# Radial stress at the pore wall: use a plus sign

Hi Nadia,

For your wall boundary condition, enter **+0.6 GPa**, tension positive. Many people expect a minus sign, because a shrinking pore sounds like compression in every direction. Compare the shaded block in (b) with its dashed original.

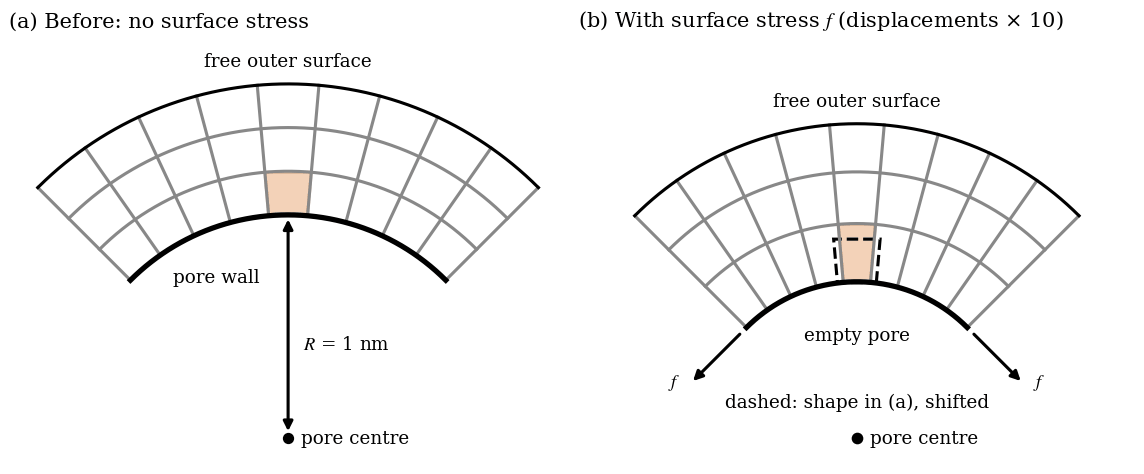

The block has become narrower, by about 25% at mid-height. Displacements are drawn ten times too large, so the real hoop strain is about −2.5%, and by symmetry it is the same perpendicular to the page. With the model skeleton's Poisson ratio of 0.25, this squeeze alone would thicken the block radially by

$$\frac{2\times0.25}{1-0.25}\times2.5\%\approx1.7\%.$$

Now read how much taller the block is than the dashed outline, and divide by ten. You get roughly twice that. The sideways squeeze can't supply the rest, so the solid must also be pulled along the radius.

The pull comes from the wall: its surface stress $f$ draws it inwards, and in an empty pore only the solid behind can hold it back. At the wall this gives $2f/R=+0.6$ GPa for $f=0.3$ N/m and $R=1$ nm. This is linear elasticity with constant $f$; strains this large shift the value by about 3%.

Best,
Ilkka